You need a ternary alloy that keeps components 1 and 2 in the ratio 4:1 and contains at least 50% of component 3. Only the binary alloys have been characterised, so the ternary energy must be extrapolated. The brief allows the contribution of binary 1-2 to vary by at most 0.20 kJ per mole of atoms among three extrapolation rules. Choose the smallest suitable fraction $x_3$, in steps of 0.1.

The figure starts with the candidate at $x_3=0.5$, using a model binary with round parameters.

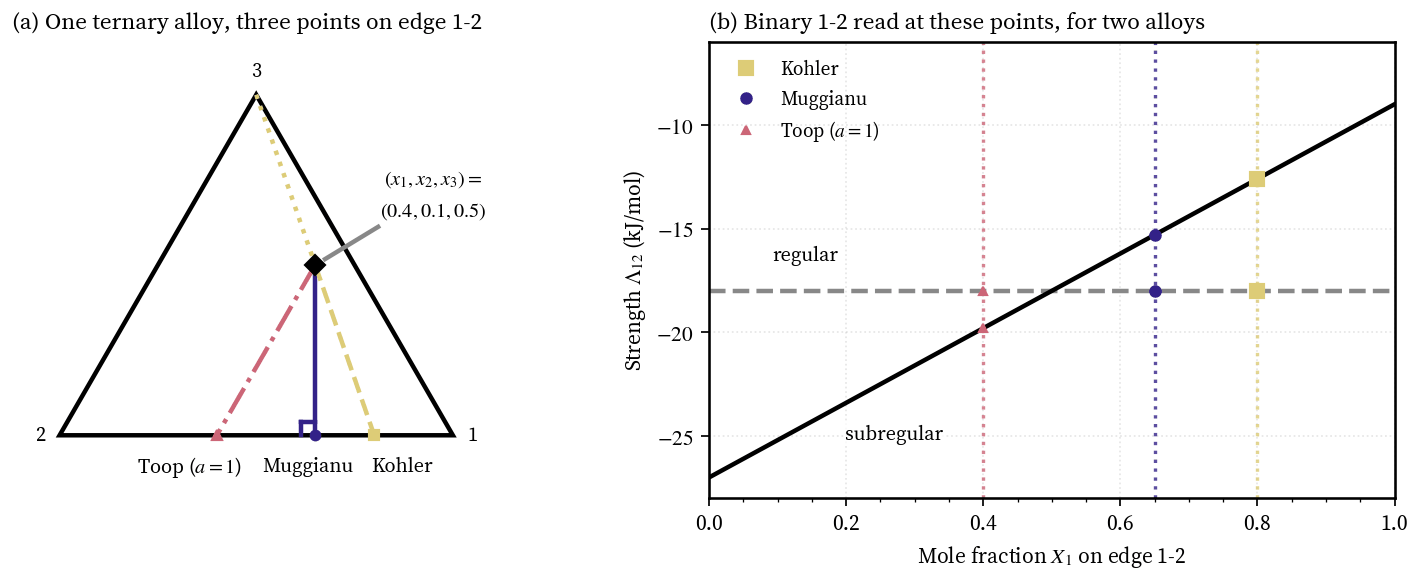

**Step 1: find the binary stand-ins.** In panel (a), each line from the black diamond ends at the binary composition that a rule uses to represent the ternary alloy. Kohler keeps the ratio of 1 to 2. Muggianu takes the nearest point on the edge, which shares component 3 equally between 1 and 2. Toop, with component 1 singled out ($a=1$), keeps the fraction of 1 and counts all of component 3 as 2.

**Step 2: see when the choice matters.** Panel (b) shows the interaction strength $\Lambda_{12}$, which is the binary's excess Gibbs energy divided by $X_1X_2$. Follow the three coloured verticals to the grey dashed line: the regular alloy gives every rule the same strength. On the black line they part. The disagreement thus needs two ingredients, separate reading points and a strength that changes with composition.

**Step 3: turn strength into energy.** In a randomly mixed ternary, the number of 1-2 neighbour pairs is proportional to $x_1x_2$, so the contribution to the energy is $x_1x_2\Lambda_{12}$. For the alloy drawn, the weight is $0.4\times0.1=0.04$. Read the vertical distance between the salmon triangle and the yellow square on the black line, then multiply it by this weight. The result is above 0.20 kJ/mol, so this candidate fails.

**Step 4: move the alloy.** Keeping the 4:1 ratio means sliding the diamond along the yellow line in panel (a). Slide it up the dotted part, towards corner 3. The Kohler square stays where it is, while the Toop triangle moves left, towards corner 2. The Muggianu point also moves left, but stays between them.

The reading points therefore spread further apart. At the same time, 1-2 pairs become rarer. To see which effect wins, write the mole fractions as

$$x_1=0.8(1-x_3),\qquad x_2=0.2(1-x_3).$$

Kohler reads at $X_1=0.8$ and Toop at $X_1=x_1$, a separation of $0.8x_3$. The black line rises by 18 kJ/mol across the full edge, so the energy spread is

$$\Delta G_{12}=\underbrace{0.16(1-x_3)^2}_{\text{pair weight}}\times\underbrace{18(0.8x_3)}_{\text{strength gap}}\ \text{kJ/mol}.$$

The next two candidates give:

| $x_3$ | Pair weight | Strength gap (kJ/mol) | Energy spread (kJ/mol) |
|---|---:|---:|---:|
| 0.6 | 0.0256 | 8.64 | 0.221 |
| 0.7 | 0.0144 | 10.08 | 0.145 |

The rules disagree more about the strength at $x_3=0.7$, yet less about the energy. The product $x_3(1-x_3)^2$ peaks at $x_3=1/3$; beyond that, the loss of 1-2 pairs outweighs the growing distance between the reading points.

**Choice: $x_3=0.7$, with $(x_1,x_2,x_3)=(0.24,0.06,0.70)$.** Its spread is 0.055 kJ/mol below the limit, a margin of just over a quarter of the allowance. With components 1 and 2 kept at 4:1, the limit is reached near $x_3=0.63$, so the composition can lose about 0.07 in $x_3$ before the specification fails.

This margin covers the choice among the three rules drawn, for binary 1-2 alone. It is not an error bar on the alloy's total energy: the other two binaries contribute their own spreads, and the true ternary energy need not lie between the extrapolations.